Penumbra and run-out of a shadow printer: comments in the margin

The statement under comment

A source of diameter s stands at distance D from a mask, and a wafer lies a gap g behind the mask. Each mask edge is blurred over b = g s/D. A feature at radius r is printed displaced outward by Δ = g r/D. A gap change δg moves that feature by r δg/D.

Comment 1. What the letters mean

The source is a flat disc in the plane z = −D, centred on the z axis. The mask is a thin sheet in the plane z = 0, and the wafer surface is the plane z = g. The three planes are parallel. Positions across the axis are two-component vectors: σ on the source, m on the mask, w on the wafer. The radius r = |m| is measured on the mask from the foot of the perpendicular dropped from the source centre. The source elements are mutually incoherent, so their intensities add. Each element would give the same irradiance at all the wafer points considered if the mask were absent. Light travels in straight lines until Comment 6, which replaces this premise by scalar diffraction.

Comment 2. One straight line contains both effects

The line from σ through m has the transverse position

σ + (m − σ)(z + D)/D

at height z. It gives σ at z = −D and m at z = 0, as it must. At z = g it gives

w = σ + (m − σ)(1 + g/D).

With M = 1 + g/D, collecting the terms in σ leaves σ(1 − M) = −σ g/D, hence

w = M m − σ g/D.   (ray map)

No small-angle approximation has entered. The first term holds the run-out, the second the penumbra. The minus sign says that the source is projected upside down through each mask point, as through a pinhole.

Comment 3. Why the blur has D, and not D + g, in its denominator

Hold m fixed and let σ run over the disc. The ray map moves w over a disc of diameter s g/D. The two similar triangles meet at the mask point: one has base s and height D, the other base b and height g. The distance D + g belongs to triangles with their apex on the source, and those describe magnification.

For an edge, let the mask be clear where its x coordinate exceeds a. Solving the ray map for the crossing point gives m = (w + σ g/D)/M. A source point therefore lights the wafer point w when

σₓ > −(D/g) u, with u = wₓ − M a.

Since σₓ runs from −s/2 to s/2, the wafer is dark for u < −b/2 and fully lit for u > b/2. The transition has full width b = g s/D. A disc has the same width in every direction, so b does not depend on the orientation of the edge.

Comment 4. What "blurred over b" says about the profile

The relative irradiance at u is the fraction of the disc's area with σₓ > −(D/g) u. A chord of the disc at σₓ has length 2√(s²/4 − σₓ²), and the disc has area πs²/4. Put σₓ = s q/2 and t = 2u/b. Then, for −1 ≤ t ≤ 1,

E(t) = (2/π) ∫ √(1 − q²) dq, taken from q = −t to q = 1,
E(t) = 1/2 + [t √(1 − t²) + arcsin t]/π.

Three consequences follow.

(a) E(0) = 1/2, so the half-level point lies at wₓ = M a. The penumbra of an isolated edge does not shift its half-level position.

(b) The levels 1/10 and 9/10 lie at −t₉ and t₉, where E(t₉) = 9/10. The root is t₉ = 0.687. Since u = b t/2, the distance between these levels is t₉ b, which is smaller than the full width b.

(c) A clear slit of width A has its two half-level edges M A apart when M A ≥ b/2, because each edge is then outside the other's penumbra at its own half-level point. It has a fully lit core of width M A − b when M A > b.

The relative irradiance E behind an isolated straight edge is plotted against t = 2u/b, without diffraction; in this scaled coordinate the curve is the same for every s, D and g. It rises from 0 at t = −1 through 1/2 at t = 0 to 1 at t = 1, most steeply in the middle. The vertical lines at −t₉ and t₉ mark its crossings of the levels 1/10 and 9/10, which lie inside the full penumbra.

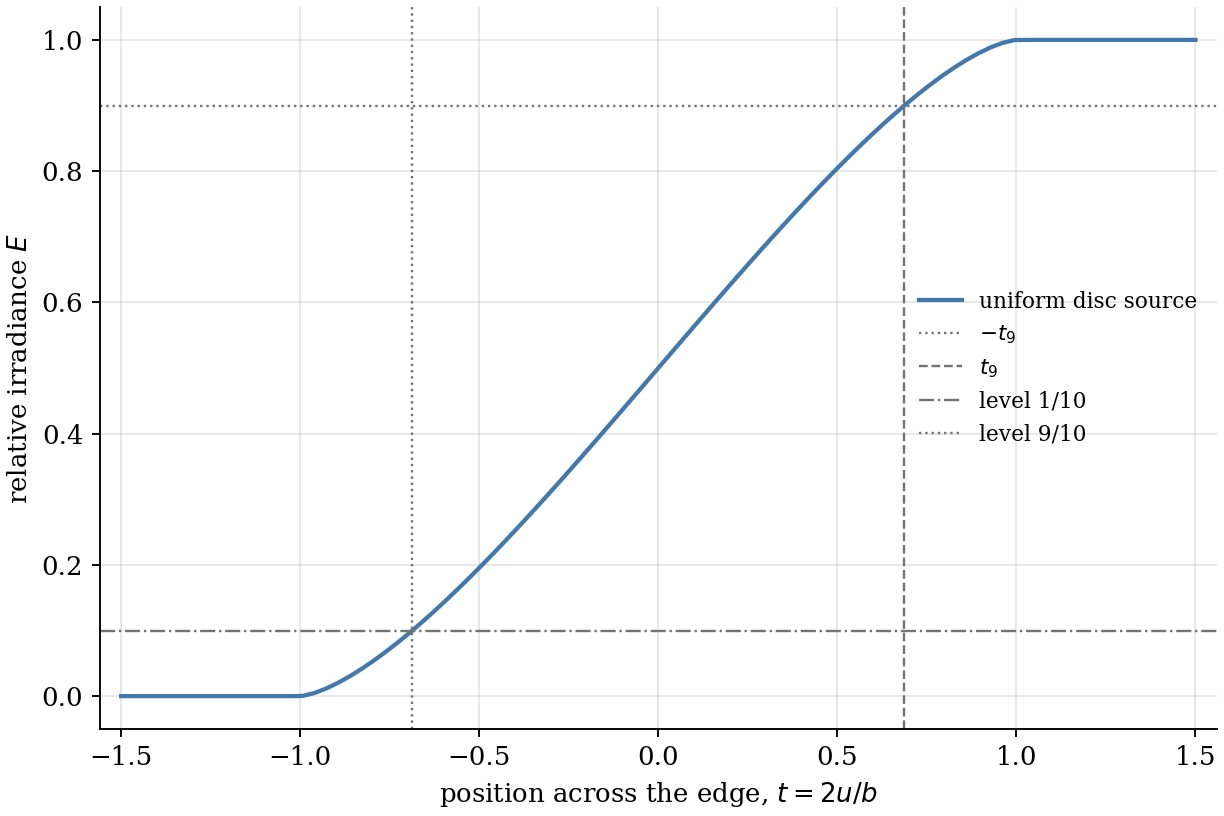

Comment 5. Run-out is a magnification

Set σ = 0 in the ray map. The displacement from mask to wafer is

w − m = m g/D.

It points along m, that is outward, and has length Δ = g r/D. The other source points spread the light symmetrically about this position, since for every σ the disc also contains −σ.

If the radius is read on the wafer instead, R = M r, the same displacement becomes g R/(D + g). The two forms agree because g r/D = g R/(M D) and M D = D + g.

A lateral offset c of the source adds −c g/D to every w. This is one translation common to all features. The difference in displacement between features at m₁ and m₂ remains (m₂ − m₁) g/D, so moving the source sideways cannot remove the magnification.

Comment 6. Does diffraction change the map?

Take scalar diffraction in the paraxial (Fresnel) approximation, with wavenumber k and mask transmission T(m). A source point σ produces at the wafer, up to a factor of constant modulus,

U(w) = ∫ T(m) exp{ik [ |m − σ|²/(2D) + |w − m|²/(2g) ]} d²m.

In the square bracket the coefficient of |m|² is (1/D + 1/g)/2 = M/(2g), and the linear term is −m·(σ/D + w/g). Completing the square gives

|m − σ|²/(2D) + |w − m|²/(2g) = M |m − m₀|²/(2g) + |w − σ|²/(2(D + g)),

m₀ = (w + σ g/D)/M.

The last term does not contain m. It comes out of the integral as a phase factor and drops out of |U|². What remains is the diffraction integral for a plane wave at normal incidence and a gap g/M, observed at m₀. Call its intensity pattern P(m₀). The point source prints this pattern at

w = M m₀ − σ g/D,

which is the ray map again. The wavenumber does not occur in it, so each wavelength of the source obeys the same map.

Adding intensities over the disc averages P((w + σ g/D)/M) over σ. In wafer coordinates this is an average over a disc of diameter b. Thus b is the source's part of the blur, and the diffraction pattern P brings its own width.

The run-out survives too. If T is symmetric about the centre m of a feature, the substitution m + q → m − q in the integral shows that P is symmetric about m. The disc average keeps this symmetry, and the printed feature is centred at M m.

Comment 7. What is held fixed when the gap changes

Print two layers from masks with a feature at the same m, the first at gap g and the second at g + δg. Keep D and the source position the same. Subtracting the two central landing points gives

w₂ − w₁ = m (g + δg)/D − m g/D = m δg/D.

The overlay error has length r |δg|/D and is directed outward for a wider gap. Because Δ is linear in g at fixed D, this holds for finite δg and not merely to first order.

If the mask moves while source and wafer stay in place, L = D + g is fixed instead. Then Δ = g r/(L − g), and

dΔ/dg = r L/(L − g)² = (r/D)(1 + g/D).

The sensitivity is larger by the factor M, because the mask also approaches the source.

Comment 8. Why a corrected mask still needs a controlled gap

Suppose a feature is wanted at W on the wafer. Drawing it at m = W/M makes it land on W at the design gap g. At gap g + δg it lands at W + m δg/D. The correction removes the nominal run-out and leaves the sensitivity to the gap.

The ray map uses the height of the wafer surface at the point where the ray lands. On a wafer that is not flat, δg is therefore the local height error at the landing point.

Comment 9. The formulas with numbers

An electron-impact X-ray source has a palladium spot of diameter s = 3 mm at D = 500 mm from the mask. The spot is modelled as the uniform disc of Comment 1. No property of the target material occurs in the three formulas; the spot enters through its diameter. Let the gap be g = 0.02 mm, the feature radius r = 15 mm and the gap change between two layers δg = 0.001 mm, with D held fixed.

Full penumbra: b = g s/D = 120 nm.
Distance between the levels 1/10 and 9/10, without diffraction: t₉ b = 82.4 nm.
Run-out: Δ = g r/D = 600 nm.
Overlay error: r δg/D = 30 nm.

The ratio Δ/b = r/s = 5 contains neither the gap nor the source distance. At this radius the run-out exceeds the penumbra, yet when both layers are printed at the same gap it cancels between them. The gap change leaves the overlay error of 30 nm.